\textbf{Lecturer:} Here is the problem. A model catalyst carries Pt particles on inert $\mathrm{Al_2O_3}$ and runs the water-gas shift reaction
\begin{equation}
\mathrm{CO+H_2O\rightleftharpoons CO_2+H_2}
\label{overall}
\end{equation}
at one fixed temperature. The dissociation of adsorbed water limits the rate. Two routes are proposed for what follows, and each is to be treated as if it ran alone. In the carboxyl route, $\mathrm{OH}^*$ reacts with $\mathrm{CO}^*$. In the redox route, two $\mathrm{OH}^*$ first disproportionate into $\mathrm{H_2O}^*$ and $\mathrm{O}^*$, and $\mathrm{O}^*$ oxidises $\mathrm{CO}^*$.

The given data are:
\begin{center}
\begin{tabular}{ll}
CO pressure & $p_{\mathrm{CO}}=5\ \mathrm{kPa}$\\
water pressure & $p_{\mathrm{w}}=20\ \mathrm{kPa}$\\
$\mathrm{CO_2}$ pressure & $p_{\mathrm{CO_2}}=10\ \mathrm{kPa}$\\
$\mathrm{H_2}$ pressure & $p_{\mathrm{H_2}}=40\ \mathrm{kPa}$\\
mass fraction of Pt & $w_{\mathrm{Pt}}=1\,\%$\\
fraction of Pt atoms at the surface & $d=50\,\%$\\
mass of a Pt atom & $m_{\mathrm{Pt}}=195.08\ \mathrm{amu}$
\end{tabular}
\end{center}
The parameters of the model are all assumed, and they are the same for both routes:
\begin{center}
\begin{tabular}{ll}
rate constant of water dissociation & $k=1000\ \mathrm{s^{-1}}$\\
its equilibrium constant & $K_3=0.1$\\
adsorption constant of CO & $K_{\mathrm{CO}}=2\ \mathrm{kPa^{-1}}$\\
dissociative adsorption constant of $\mathrm{H_2}$ & $K_{\mathrm H}=0.1\ \mathrm{kPa^{-1}}$\\
adsorption constant of water & $K_{\mathrm w}=0.01\ \mathrm{kPa^{-1}}$\\
equilibrium constant of the overall reaction & $K=40$
\end{tabular}
\end{center}

(a) Derive the steady-state rate $r$ of $\mathrm{CO_2}$ formation per surface Pt atom for both routes. (b) Evaluate the coverages and the rates, also per mass of catalyst. (c) By what factor does each rate rise if $\mathrm{CO_2}$ is removed from the gas while the other pressures stay fixed? (d) Find the reaction orders in CO and $\mathrm{H_2}$, and the CO pressure at which the carboxyl route is fastest.

\textbf{Student:} Before I calculate anything, what am I allowed to assume about the surface?

\textbf{Lecturer:} The gas is ideal. Each surface Pt atom is one site, all sites are equivalent, and adsorbates are randomly mixed and do not interact. Every step except water dissociation is quasi-equilibrated. The sites are either free or hold CO, H or $\mathrm{H_2O}$. The coverages of $\mathrm{OH}^*$, $\mathrm{COOH}^*$ and $\mathrm{O}^*$ are left out of the site balance, and $\mathrm{CO_2}$ goes straight into the gas. The steps common to both routes are
\begin{equation}
\begin{aligned}
\mathrm{CO}+{*}&\rightleftharpoons\mathrm{CO}^* &&(K_{\mathrm{CO}})\\
\mathrm{H_2O}+{*}&\rightleftharpoons\mathrm{H_2O}^* &&(K_{\mathrm w})\\
\mathrm{H_2}+2{*}&\rightleftharpoons 2\mathrm{H}^* &&(K_{\mathrm H})\\
\mathrm{H_2O}^*+{*}&\rightleftharpoons\mathrm{OH}^*+\mathrm{H}^* &&(k,\;k_-=k/K_3)
\end{aligned}
\label{common}
\end{equation}

\textbf{Student:} The first three are equilibria, so the coverages follow from the free-site fraction $\theta_*$:
\begin{equation}
\theta_{\mathrm{CO}}=K_{\mathrm{CO}}p_{\mathrm{CO}}\theta_*,\qquad
\theta_{\mathrm w}=K_{\mathrm w}p_{\mathrm w}\theta_*,\qquad
\theta_{\mathrm H}=\sqrt{K_{\mathrm H}p_{\mathrm{H_2}}}\;\theta_* .
\label{cov}
\end{equation}
The square root is there because $\mathrm{H_2}$ needs two sites: $\theta_{\mathrm H}^2=K_{\mathrm H}p_{\mathrm{H_2}}\theta_*^2$.

\textbf{Lecturer:} Yes. The coverages and the free fraction add up to one, which gives
\begin{equation}
\theta_*=\frac1D,\qquad
D=1+K_{\mathrm{CO}}p_{\mathrm{CO}}+\sqrt{K_{\mathrm H}p_{\mathrm{H_2}}}+K_{\mathrm w}p_{\mathrm w}.
\label{D}
\end{equation}
The net rate of the limiting step per site is
\begin{equation}
r_3=k\,\theta_{\mathrm w}\theta_*-k_-\theta_{\mathrm{OH}}\theta_{\mathrm H}
=\frac{kK_{\mathrm w}p_{\mathrm w}}{D^2}\,(1-z),\qquad
z=\frac{\theta_{\mathrm{OH}}\theta_{\mathrm H}}{K_3\,\theta_{\mathrm w}\theta_*}.
\label{r3}
\end{equation}
The number of neighbouring sites is contained in $k$ and $k_-$. The square of $D$ comes from the two sites that the step needs, one for the water and one free.

\textbf{Student:} Then I can finish it. At equilibrium the net rate vanishes, so $z$ must be
\begin{equation}
\beta=\frac{p_{\mathrm{CO_2}}p_{\mathrm{H_2}}}{K\,p_{\mathrm{CO}}p_{\mathrm w}},
\label{beta}
\end{equation}
and both routes have the factor $1-\beta$.

\textbf{Lecturer:} Vanishing at equilibrium requires $z=1$ when $\beta=1$. The square root of $\beta$ satisfies that as well. You have to calculate $\theta_{\mathrm{OH}}$ from the steps that consume it. Take the carboxyl route first:
\begin{equation}
\begin{aligned}
\mathrm{CO}^*+\mathrm{OH}^*&\rightleftharpoons\mathrm{COOH}^*+{*} &&(K_a)\\
\mathrm{COOH}^*&\rightleftharpoons\mathrm{CO_2}+\mathrm{H}^* &&(K_b)
\end{aligned}
\label{carb}
\end{equation}

\textbf{Student:} Eliminating $\theta_{\mathrm{COOH}}=p_{\mathrm{CO_2}}\theta_{\mathrm H}/K_b$ gives
\begin{equation}
\theta_{\mathrm{OH}}=\frac{p_{\mathrm{CO_2}}\theta_{\mathrm H}\theta_*}{K_aK_b\,\theta_{\mathrm{CO}}}
\quad\Rightarrow\quad
z=\frac{K_{\mathrm H}\,p_{\mathrm{CO_2}}p_{\mathrm{H_2}}}{K_{\mathrm{CO}}K_{\mathrm w}K_3K_aK_b\;p_{\mathrm{CO}}p_{\mathrm w}} .
\label{zcarb}
\end{equation}

\textbf{Lecturer:} Now add the steps. CO adsorption, water adsorption, dissociation and the two steps in \eqref{carb}, each taken once, together with one desorption of $\mathrm{H_2}$, give reaction \eqref{overall}. Hence $K=K_{\mathrm{CO}}K_{\mathrm w}K_3K_aK_b/K_{\mathrm H}$, and $z=\beta$.

\textbf{Student:} As I said.

\textbf{Lecturer:} For this route. Now the other one:
\begin{equation}
\begin{aligned}
2\,\mathrm{OH}^*&\rightleftharpoons\mathrm{H_2O}^*+\mathrm{O}^* &&(K_d)\\
\mathrm{CO}^*+\mathrm{O}^*&\rightleftharpoons\mathrm{CO_2}+2{*} &&(K_o)
\end{aligned}
\label{redox}
\end{equation}
The second equilibrium gives $\theta_{\mathrm O}=p_{\mathrm{CO_2}}\theta_*^2/(K_o\theta_{\mathrm{CO}})$. The first gives the square of the hydroxyl coverage,
\begin{equation}
\theta_{\mathrm{OH}}^2=\frac{\theta_{\mathrm w}\theta_{\mathrm O}}{K_d}
=\frac{K_{\mathrm w}p_{\mathrm w}\,p_{\mathrm{CO_2}}}{K_dK_oK_{\mathrm{CO}}\,p_{\mathrm{CO}}}\,\theta_*^2 .
\label{ohredox}
\end{equation}

\textbf{Student:} So I should square $z$ too:
\begin{equation}
z^2=\frac{\theta_{\mathrm{OH}}^2\theta_{\mathrm H}^2}{K_3^2\theta_{\mathrm w}^2\theta_*^2}
=\frac{K_{\mathrm H}\,p_{\mathrm{CO_2}}p_{\mathrm{H_2}}}{K_{\mathrm{CO}}K_{\mathrm w}K_3^2K_dK_o\;p_{\mathrm{CO}}p_{\mathrm w}} .
\label{zredox}
\end{equation}
The overall reaction now contains the dissociation twice, so $K=K_{\mathrm{CO}}K_{\mathrm w}K_3^2K_dK_o/K_{\mathrm H}$. That makes $z^2=\beta$ and $z=\beta^{1/2}$. I give in on the exponent. But why is water adsorption counted once, if two waters dissociate?

\textbf{Lecturer:} Because the disproportionation returns one $\mathrm{H_2O}^*$. Two are split, one comes back, and one must be supplied by the gas. The number of times the limiting step occurs per turnover of reaction \eqref{overall} is its stoichiometric number $s$. It is $s=1$ for the carboxyl route and $s=2$ for the redox route, and in both cases $z=\beta^{1/s}$.

\textbf{Student:} Then the rate is $r_3$ from \eqref{r3} with $z=\beta^{1/s}$, and we are done.

\textbf{Lecturer:} That is the rate of water dissociation. The problem asks for $\mathrm{CO_2}$. Write the steady-state balance of $\mathrm{OH}^*$ in the redox route.

\textbf{Student:} Dissociation makes one $\mathrm{OH}^*$ and each disproportionation removes two, so $r_3-2r_d=0$. Each disproportionation makes one $\mathrm{O}^*$, and each $\mathrm{O}^*$ makes one $\mathrm{CO_2}$. So $r=r_d=r_3/2$. In the carboxyl route each $\mathrm{OH}^*$ makes one $\mathrm{CO_2}$, and $r=r_3$.

\textbf{Lecturer:} Both cases together are the answer to (a):
\begin{equation}
r=\frac{1}{s}\;
\frac{k\,K_{\mathrm w}p_{\mathrm w}\left(1-\beta^{1/s}\right)}
{\left(1+K_{\mathrm{CO}}p_{\mathrm{CO}}+\sqrt{K_{\mathrm H}p_{\mathrm{H_2}}}+K_{\mathrm w}p_{\mathrm w}\right)^2}.
\label{rate}
\end{equation}
The stoichiometric number enters twice, as a prefactor and in the exponent.

\textbf{Student:} Part (b), then. The three adsorption terms are
\begin{equation}
\begin{aligned}
K_{\mathrm{CO}}p_{\mathrm{CO}}&=(2\ \mathrm{kPa^{-1}})(5\ \mathrm{kPa})=10,\\
\sqrt{K_{\mathrm H}p_{\mathrm{H_2}}}&=\sqrt{(0.1\ \mathrm{kPa^{-1}})(40\ \mathrm{kPa})}=2,\\
K_{\mathrm w}p_{\mathrm w}&=(0.01\ \mathrm{kPa^{-1}})(20\ \mathrm{kPa})=0.200.
\end{aligned}
\end{equation}
With the free-site term this gives $D=13.2$. The coverages are
\begin{equation}
\theta_*=0.0758,\quad \theta_{\mathrm{CO}}=0.758,\quad
\theta_{\mathrm H}=0.152,\quad \theta_{\mathrm w}=0.0152.
\end{equation}
The distance from equilibrium follows from
\begin{equation}
\beta=\frac{(10\ \mathrm{kPa})(40\ \mathrm{kPa})}{40\,(5\ \mathrm{kPa})(20\ \mathrm{kPa})}=0.100,
\qquad \beta^{1/2}=0.316 .
\end{equation}

\textbf{Lecturer:} Since $\beta<1$, the reaction runs towards $\mathrm{CO_2}$. Next, the forward rate of the limiting step.

\textbf{Student:} It is
\begin{equation}
\frac{kK_{\mathrm w}p_{\mathrm w}}{D^2}
=\frac{(1000\ \mathrm{s^{-1}})(0.200)}{(13.2)^2}=1.15\ \mathrm{s^{-1}},
\end{equation}
and \eqref{rate} gives
\begin{equation}
\begin{aligned}
r_{\mathrm{carboxyl}}&=(1.15\ \mathrm{s^{-1}})(1-0.100)=1.03\ \mathrm{s^{-1}},\\
r_{\mathrm{redox}}&=\tfrac12(1.15\ \mathrm{s^{-1}})(1-0.316)=0.392\ \mathrm{s^{-1}}.
\end{aligned}
\end{equation}
The second is less than half of the first, although $k$ is the same. Where does the rest go?

\textbf{Lecturer:} Into the reverse step. Use $1-\beta=(1-\beta^{1/2})(1+\beta^{1/2})$:
\begin{equation}
\frac{r_{\mathrm{redox}}}{r_{\mathrm{carboxyl}}}
=\frac{1-\beta^{1/2}}{2(1-\beta)}=\frac{1}{2\,(1+\beta^{1/2})}=0.380.
\label{ratio}
\end{equation}
The ratio falls from $1/2$ for $\beta\to0$ to $1/4$ for $\beta\to1$.

For the rate per mass, count the surface atoms. Their amount per mass of catalyst is
\begin{equation}
n_s=\frac{w_{\mathrm{Pt}}\,d}{m_{\mathrm{Pt}}N_{\mathrm A}}=0.0256\ \mathrm{mol\,kg^{-1}},
\end{equation}
so that $n_sr$ is $0.0265\ \mathrm{mol\,kg^{-1}\,s^{-1}}$ for the carboxyl route and $0.0101\ \mathrm{mol\,kg^{-1}\,s^{-1}}$ for the redox route.

\textbf{Student:} Something still bothers me. You dropped $\mathrm{OH}^*$ from the site balance, but you kept it in the reverse rate. That looks like having it both ways.

\textbf{Lecturer:} Then test it. The definition of $z$ in \eqref{r3}, with $z=\beta^{1/s}$, fixes the hydroxyl coverage:
\begin{equation}
\frac{\theta_{\mathrm{OH}}}{\theta_*}=\frac{K_3\,\beta^{1/s}K_{\mathrm w}p_{\mathrm w}}{\sqrt{K_{\mathrm H}p_{\mathrm{H_2}}}} .
\label{ohcov}
\end{equation}
This is the term that $\mathrm{OH}^*$ would add to $D$. It is $0.00100$ for the carboxyl route and $0.00316$ for the redox route, to be compared with $D=13.2$. Including it would lower the redox rate by $0.0479\,\%$. In the reverse rate the same coverage is multiplied by $k_-=k/K_3=10000\ \mathrm{s^{-1}}$ and by $\theta_{\mathrm H}$, and the product is the fraction $\beta^{1/s}$ of the forward rate. So the coverage can be dropped in one place and must be kept in the other. For $\mathrm{COOH}^*$ and $\mathrm{O}^*$ the omission remains a premise.

\textbf{Student:} Fine. For (c), $\mathrm{CO_2}$ does not appear in $D$. Removing it sets $\beta$ to zero and changes nothing else, so the rate rises by
\begin{equation}
\frac{r(\beta\to0)}{r(\beta)}=\frac{1}{1-\beta^{1/s}}=
\begin{cases}
1.11 & (s=1)\\
1.46 & (s=2)
\end{cases}
\label{co2}
\end{equation}
But could I not find $s$ more simply, from the size of the rate?

\textbf{Lecturer:} Not if $k$ is unknown. A single measured rate can be matched with either value of $s$ by adjusting $k$ in \eqref{rate}. The factor in \eqref{co2} contains neither $k$ nor any adsorption constant. Within the premises of this model it therefore distinguishes the two routes.

\textbf{Student:} Now (d). CO is a reactant, so more CO should help.

\textbf{Lecturer:} Calculate the order $n_i=\partial\ln r/\partial\ln p_i$, with the other pressures fixed. From \eqref{D}, $\partial\ln D/\partial\ln p_{\mathrm{CO}}=\theta_{\mathrm{CO}}$ and $\partial\ln D/\partial\ln p_{\mathrm{H_2}}=\theta_{\mathrm H}/2$.

\textbf{Student:} And $\beta$ is proportional to $p_{\mathrm{H_2}}/p_{\mathrm{CO}}$, so the last factor contributes with opposite signs:
\begin{equation}
n_{\mathrm{CO}}=-2\theta_{\mathrm{CO}}+\varepsilon_s,\qquad
n_{\mathrm{H_2}}=-\theta_{\mathrm H}-\varepsilon_s,\qquad
\varepsilon_s=\frac1s\,\frac{\beta^{1/s}}{1-\beta^{1/s}} .
\label{orders}
\end{equation}
The numbers are
\begin{center}
\begin{tabular}{lcc}
 & $n_{\mathrm{CO}}$ & $n_{\mathrm{H_2}}$\\
carboxyl, $s=1$ & $-1.40$ & $-0.263$\\
redox, $s=2$ & $-1.28$ & $-0.383$
\end{tabular}
\end{center}
All four are negative. So CO slows down its own conversion, and I should remove as much of it as I can?

\textbf{Lecturer:} Look at the two terms of $n_{\mathrm{CO}}$. The first is inhibition: CO takes the sites that water needs. The second comes from the thermodynamic drive $1-\beta^{1/s}$, which shrinks as CO is removed. For the carboxyl route the net rate vanishes at the equilibrium pressure
\begin{equation}
p_0=\frac{p_{\mathrm{CO_2}}p_{\mathrm{H_2}}}{K\,p_{\mathrm w}}=0.500\ \mathrm{kPa},
\end{equation}
because $\beta=p_0/p_{\mathrm{CO}}$. The maximum lies above it, where $n_{\mathrm{CO}}=0$.

\textbf{Student:} Let $c=1+\sqrt{K_{\mathrm H}p_{\mathrm{H_2}}}+K_{\mathrm w}p_{\mathrm w}=3.20$ collect the terms without CO. Then $n_{\mathrm{CO}}=0$ reads
\begin{equation}
\frac{2K_{\mathrm{CO}}p_{\mathrm{CO}}}{c+K_{\mathrm{CO}}p_{\mathrm{CO}}}=\frac{p_0}{p_{\mathrm{CO}}-p_0}
\;\Rightarrow\;
2K_{\mathrm{CO}}p_{\mathrm{CO}}^2-3K_{\mathrm{CO}}p_0\,p_{\mathrm{CO}}-c\,p_0=0 .
\end{equation}
The positive root is
\begin{equation}
p_{\mathrm{CO}}^{\max}=\frac14\left(3p_0+\sqrt{9p_0^2+\frac{8c\,p_0}{K_{\mathrm{CO}}}}\right)=1.11\ \mathrm{kPa}.
\label{opt}
\end{equation}
How do I know that it is a maximum?

\textbf{Lecturer:} For $p_{\mathrm{CO}}>p_0$ the left side of your condition increases with $p_{\mathrm{CO}}$ and the right side decreases. They cross once. Below the crossing the order is positive, above it negative, so the rate has its maximum there. Put the pressure into \eqref{rate}.

\textbf{Student:} I get $r_{\mathrm{carboxyl}}=3.74\ \mathrm{s^{-1}}$, against $1.03\ \mathrm{s^{-1}}$ at the given $5\ \mathrm{kPa}$. Lowering the CO pressure raises the rate by a factor of $3.62$, provided that I stop at $p_{\mathrm{CO}}^{\max}$. Below that pressure the rate falls again, and at $p_0$ it is zero.

The CO pressure is varied in the plot of both rates, starting just above $p_0$, with $p_{\mathrm w}=20\ \mathrm{kPa}$, $p_{\mathrm{CO_2}}=10\ \mathrm{kPa}$, $p_{\mathrm{H_2}}=40\ \mathrm{kPa}$ and the model parameters held fixed. Each rate climbs steeply from $p_0$, passes through a maximum and then falls slowly as CO takes the sites. The redox rate stays below half of the carboxyl rate throughout.

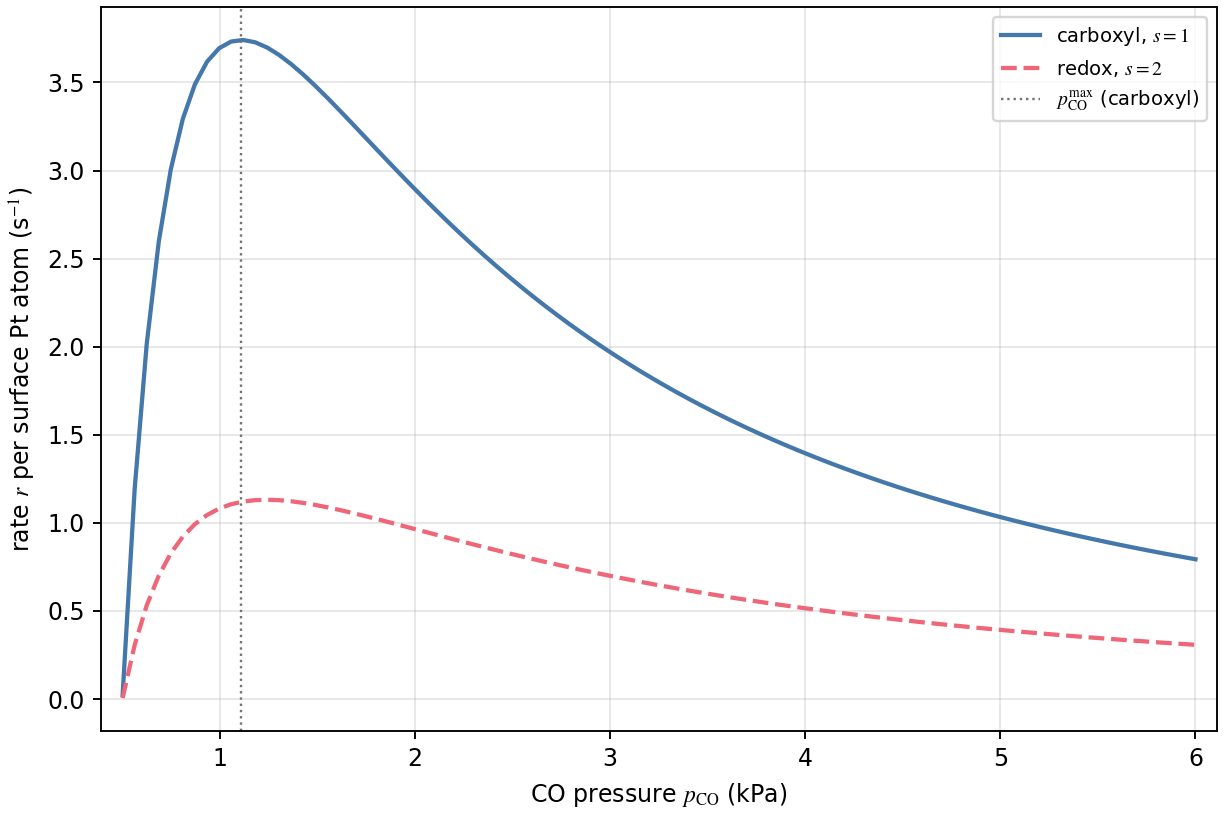

